Dear colleague,

An electron stream that accelerates smoothly through its isothermal sound speed $c$ must do so where the driving acceleration equals $c/\tau$, and it crosses with positive slope if and only if that acceleration is rising there. Below I derive the condition, the slope and the uniqueness of the passage, and then work through a model of the source-side field rise in a short silicon diode.

\textbf{Premises and signs.} Electrons move in the $+x$ direction with mean velocity $v(x)>0$ and density $n(x)>0$. The state is steady and one-dimensional, without generation or recombination. The electrons have a constant effective mass $m$, a constant momentum relaxation time $\tau$, a uniform temperature $T$ and the scalar pressure $nk_BT$. I write $\mathcal{E}$ for minus the $x$ component of the electrostatic field, so that $\mathcal{E}>0$ pushes electrons towards $+x$. With $q>0$ the elementary charge, the driving acceleration and the sound speed are
\begin{equation}
a(x)=\frac{q\,\mathcal{E}(x)}{m},\qquad c=\sqrt{\frac{k_BT}{m}} .
\label{defs}
\end{equation}
At first $a(x)$ is a prescribed function with three continuous derivatives. A prime denotes $d/dx$.

\textbf{From the balances to one equation.} Particle conservation makes the flux $J=nv$ constant. The momentum balance, divided by $m$, is
\begin{equation}
\frac{d}{dx}\left(nv^2+c^2n\right)=n\,a-\frac{n\,v}{\tau}.
\label{momentum}
\end{equation}
Insert $n=J/v$ on the left. The first term gives $(Jv)'=Jv'$, and the second gives $c^2(J/v)'=-c^2Jv'/v^2$. Division by $n=J/v$ then yields
\begin{equation}
\left(v-\frac{c^2}{v}\right)v'=a(x)-\frac{v}{\tau}.
\label{ode}
\end{equation}
The flux has cancelled. The factor in front of $v'$ is negative for $v<c$, zero at $v=c$ and positive for $v>c$. Solving for $v'$ at $v=c$ would therefore mean dividing by zero, and the crossing needs its own analysis.

\textbf{Where a crossing can occur.} Define
\begin{equation}
\Phi(v)=\frac{v^2}{2}-c^2\ln\frac{v}{c},\qquad
\frac{d\Phi}{dv}=v-\frac{c^2}{v},\qquad
\frac{d^2\Phi}{dv^2}=1+\frac{c^2}{v^2}>0 .
\label{phi}
\end{equation}
Thus $\Phi$ has a single minimum, at $v=c$. By the chain rule, equation (\ref{ode}) says
\begin{equation}
\frac{d}{dx}\Phi(v(x))=a(x)-\frac{v(x)}{\tau}.
\label{balance}
\end{equation}
Suppose that $v$ is continuous, solves (\ref{ode}) on both sides of a point $x_s$, and passes from one side of $c$ to the other at $x_s$. The right side of (\ref{balance}) is continuous at $x_s$. Hence $\Phi(v(x))$ is differentiable there as well, with derivative $a(x_s)-c/\tau$. But $\Phi(v(x))$ exceeds $\Phi(c)$ on both sides of $x_s$, so it has a minimum at $x_s$ and its derivative vanishes:
\begin{equation}
a(x_s)=\frac{c}{\tau}.
\label{location}
\end{equation}
This argument did not assume a finite slope.

It also shows what happens when (\ref{location}) is violated. Let a solution reach $v=c$ at a point where $A=a(x_s)-c/\tau$ is not zero. Near the minimum, $\Phi(v)-\Phi(c)=(v-c)^2$ to leading order, because the second derivative in (\ref{phi}) equals 2 at $v=c$. Integrating (\ref{balance}) from $x_s$ gives, to the same order,
\begin{equation}
(v-c)^2=A\,(x-x_s).
\label{fold}
\end{equation}
Real velocities then exist on one side of $x_s$ alone, and the slope diverges at $x_s$. The solution curve folds back instead of passing through.

\textbf{The slope.} Now let (\ref{location}) hold, and let $v$ have a continuous first derivative with $v'(x_s)=s$. Subtract the zero value $a(x_s)-c/\tau$ from the right side of (\ref{ode}) and divide the equation by $x-x_s$:
\begin{equation}
\frac{v-c^2/v}{x-x_s}\;v'=\frac{a(x)-a(x_s)}{x-x_s}-\frac{1}{\tau}\,\frac{v-c}{x-x_s}.
\label{quotient}
\end{equation}
Let $x\to x_s$. Since $v-c^2/v=(v-c)(v+c)/v$ and $(v+c)/v\to2$, the first quotient tends to $2s$. The quotients on the right tend to $a'(x_s)$ and $s$. Writing $a'_s=a'(x_s)$, we obtain
\begin{equation}
2s^2+\frac{s}{\tau}-a'_s=0,
\label{quadratic}
\end{equation}
with the roots
\begin{equation}
s_\pm=\frac14\left[-\frac1\tau\pm\sqrt{\frac1{\tau^2}+8a'_s}\,\right].
\label{slopes}
\end{equation}
Their sum is $-1/(2\tau)$ and their product is $-a'_s/2$. The signs follow from these two relations:
\begin{itemize}
\item For $a'_s>0$ the roots are real and of opposite sign, $s_-<0<s_+$.
\item For $a'_s=0$ the roots are $0$ and $-1/(2\tau)$.
\item For $-1/(8\tau^2)\le a'_s<0$ the roots are real and both negative.
\item For $a'_s<-1/(8\tau^2)$ there is no real slope.
\end{itemize}
A positive slope at the sonic point therefore requires $a'_s>0$, and it then equals $s_+$.

\textbf{The borderline case.} The words ``positive slope'' matter. Take $v=c+b(x-x_s)^3$ with $b>0$ near $x_s$, and define $a(x)$ by equation (\ref{ode}). This velocity passes smoothly from below $c$ to above it, yet $s=0$ and $a'_s=0$. What every accelerating passage shares follows directly from the signs in (\ref{ode}). Let $v'>0$ on both sides of $x_s$. To the right, $v>c$ makes the left side of (\ref{ode}) positive, so $a>v/\tau>c/\tau$. To the left, $v<c$ makes it negative, so $a<v/\tau<c/\tau$. The driving acceleration thus climbs through $c/\tau$ in every case. The derivative $a'_s$ may vanish if the velocity slope vanishes too.

\textbf{Existence and uniqueness for a rising field.} So far $s_+$ is a slope that a solution must have if it exists. To show that it does exist when $a'_s>0$, introduce a parameter $\sigma$ along the solution curve and replace (\ref{ode}) by the pair
\begin{equation}
\frac{dx}{d\sigma}=v-\frac{c^2}{v},\qquad
\frac{dv}{d\sigma}=a(x)-\frac v\tau .
\label{system}
\end{equation}
Away from $v=c$, the quotient of the two equations is (\ref{ode}), so both describe the same curves. The point $(x_s,c)$ is an equilibrium of (\ref{system}) by (\ref{location}). The matrix of its linearisation, acting on deviations in $x$ and $v$, is
\begin{equation}
M=\left(\begin{array}{cc}0&2\\ a'_s&-1/\tau\end{array}\right),
\qquad
\lambda^2+\frac{\lambda}{\tau}-2a'_s=0 .
\label{matrix}
\end{equation}
An eigenvector for $\lambda$ is $(2,\lambda)$. It has slope $\lambda/2$ in the $(x,v)$ plane, and $s=\lambda/2$ turns (\ref{matrix}) into (\ref{quadratic}). For $a'_s>0$ the determinant $-2a'_s$ is negative, so the eigenvalues are real with opposite signs and the equilibrium is a saddle.

The stable manifold theorem applies because the right sides of (\ref{system}) have three continuous derivatives near this point. It provides two curves through the point, with slopes $s_+$ and $s_-$ and with three continuous derivatives. Neither tangent is vertical, so each curve is locally a function $v(x)$. Every other orbit near a saddle misses the point. A solution that crosses upwards comes from $v<c$ on the left, which is where the curve of slope $s_+$ lies; the curve of slope $s_-$ has $v>c$ there. For $a'_s>0$ there is hence exactly one upward passage at $x_s$.

This has a consequence for boundary conditions. Let $a$ equal $c/\tau$ at a single point, with $a'_s>0$ there, and let the passing curve extend back to an inlet $x_0$. The requirement of an upward passage then fixes $v(x_0)$. If you prescribe $n(x_0)$ as well, the flux is no longer free: it is $J=n(x_0)v(x_0)$.

\textbf{Two limits.} Multiplying numerator and denominator of $s_+$ by the conjugate expression gives
\begin{equation}
s_+=\frac{2a'_s\tau}{1+\sqrt{1+8a'_s\tau^2}} .
\label{stable}
\end{equation}
For $a'_s\tau^2\to0$ the ratio $s_+/(a'_s\tau)$ tends to 1. The slope then approaches that of the local drift velocity $a\tau$. For $\tau\to\infty$ at fixed $a'_s$, the slope tends to $\sqrt{a'_s/2}$, which is set by inertia and pressure. For every finite $\tau$ and $a'_s>0$ the denominator in (\ref{stable}) exceeds 2, so $s_+<a'_s\tau$: the electrons gain speed more slowly along $x$ than the local drift velocity does.

The dimensionless slope $s_+\tau$ is plotted against $a'_s\tau^2$ on logarithmic axes, together with its two limits; in these variables one curve serves for every $\tau$. It follows the drift limit at small $a'_s\tau^2$ and the inertial limit at large $a'_s\tau^2$, and stays below both. The limits meet at $a'_s\tau^2=1/2$, and around this value neither is a good substitute for the full expression.

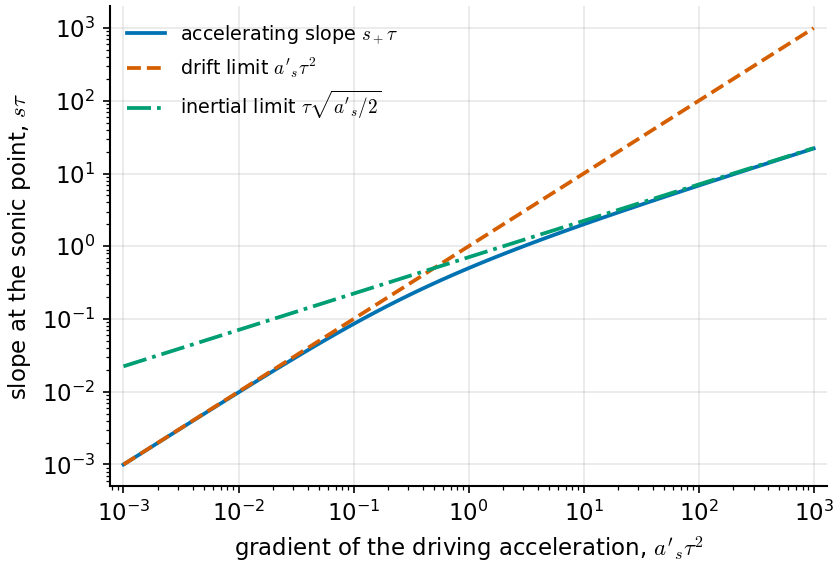

\textbf{Stepping off the sonic point.} A numerical integration of (\ref{ode}) cannot start at $x_s$ itself, where $v'$ has the form zero over zero. It can start beside $x_s$ from a Taylor polynomial, which needs the second derivative. Put $f(v)=v-c^2/v$ and differentiate (\ref{ode}) twice:
\begin{equation}
\frac{d^2f}{dv^2}\,v'^3+3\,\frac{df}{dv}\,v'v''+f\,v'''=a''-\frac{v''}{\tau}.
\label{second}
\end{equation}
At $v=c$ we have $f=0$, $df/dv=2$ and $d^2f/dv^2=-2/c$. On the accelerating curve this gives
\begin{equation}
v''(x_s)=\frac{a''(x_s)+2s_+^3/c}{6s_++1/\tau}.
\label{curvature}
\end{equation}
The denominator is positive. The starting values at a small distance $d$ on either side are
\begin{equation}
v(x_s\pm d)\approx c\pm s_+d+\frac12v''(x_s)\,d^2 ,
\label{start}
\end{equation}
and from there the integration proceeds away from the sonic point in both directions.

\textbf{What makes the field rise.} Let the field now obey Gauss's law with a uniform permittivity $\varepsilon_r\varepsilon_0$, a continuous density $N$ of ionised donors, and no other fixed or mobile charge besides the electrons. With the sign chosen for $\mathcal{E}$,
\begin{equation}
\mathcal{E}'=\frac{q\,(n-N)}{\varepsilon_r\varepsilon_0},\qquad
a'_s=\frac{q^2\,(n_s-N_s)}{m\,\varepsilon_r\varepsilon_0},\qquad n_s=\frac Jc ,
\label{gauss}
\end{equation}
where the index $s$ marks values at $x_s$. The limit taken in (\ref{quotient}) used $a$ as a function of $x$ along the solution, so (\ref{slopes}) still holds when $a$ is determined self-consistently. A positive slope at the sonic point thus requires $n_s>N_s$, or equivalently $J>N_sc$. In words, the electrons must outnumber the ionised donors where they become sonic.

\textbf{Numerical illustration.} Consider the source side of a short silicon diode at 77 K. The model uses an assumed effective mass of 0.26 free-electron masses and an assumed relaxation time of 1 ps. The driving field is assumed to rise linearly from 500 V/cm at $x=0$ to 4500 V/cm at an assumed distance of 100 nm. The speeds, slopes and densities that follow belong to this model.

Equation (\ref{defs}) gives the sound speed $c=$ 67.0 km/s. By (\ref{location}), the field at the sonic point is
\begin{equation}
\mathcal{E}_s=\frac{mc}{q\tau},
\label{field}
\end{equation}
which is 990 V/cm. The linear profile reaches this value at $x_s=$ 12.3 nm. The gradient of the driving acceleration is $a'_s=q\mathcal{E}'/m=$ 2.71 ps$^{-2}$. It is positive, so there is one accelerating passage. The two roots of (\ref{slopes}) are
\begin{itemize}
\item $s_+=$ 0.940 ps$^{-1}$ for the accelerating curve,
\item $s_-=$ −1.44 ps$^{-1}$ for the decelerating curve.
\end{itemize}
Since 1 ps$^{-1}$ is the same as 1 km/s per nm, the electrons gain 0.940 km/s per nanometre as they cross.

For a linear field $a''=0$, and (\ref{curvature}) and (\ref{start}) give the starting values for $d=$ 5 nm: 62.3 km/s on the source side and 71.7 km/s on the drain side. Both points lie within the field rise. As a check, integrate (\ref{balance}) from $x_s$ to each of them, with the Taylor polynomial for $v$ under the integral. The change of $\Phi$ and the integral of $a-v/\tau$ agree to within one per cent on either side.

The charge behind this field rise follows from (\ref{gauss}). I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K) and assume the same value at 77 K. The electron density at the sonic point must then exceed the ionised donor density by 2.59 × 10¹⁵ cm$^{-3}$. With an assumed ionised donor density of 10¹⁶ cm$^{-3}$ at that point, the electron density there is 1.26 × 10¹⁶ cm$^{-3}$, and the current density $qn_sc$ has the magnitude 1.35 × 10⁴ A/cm$^2$.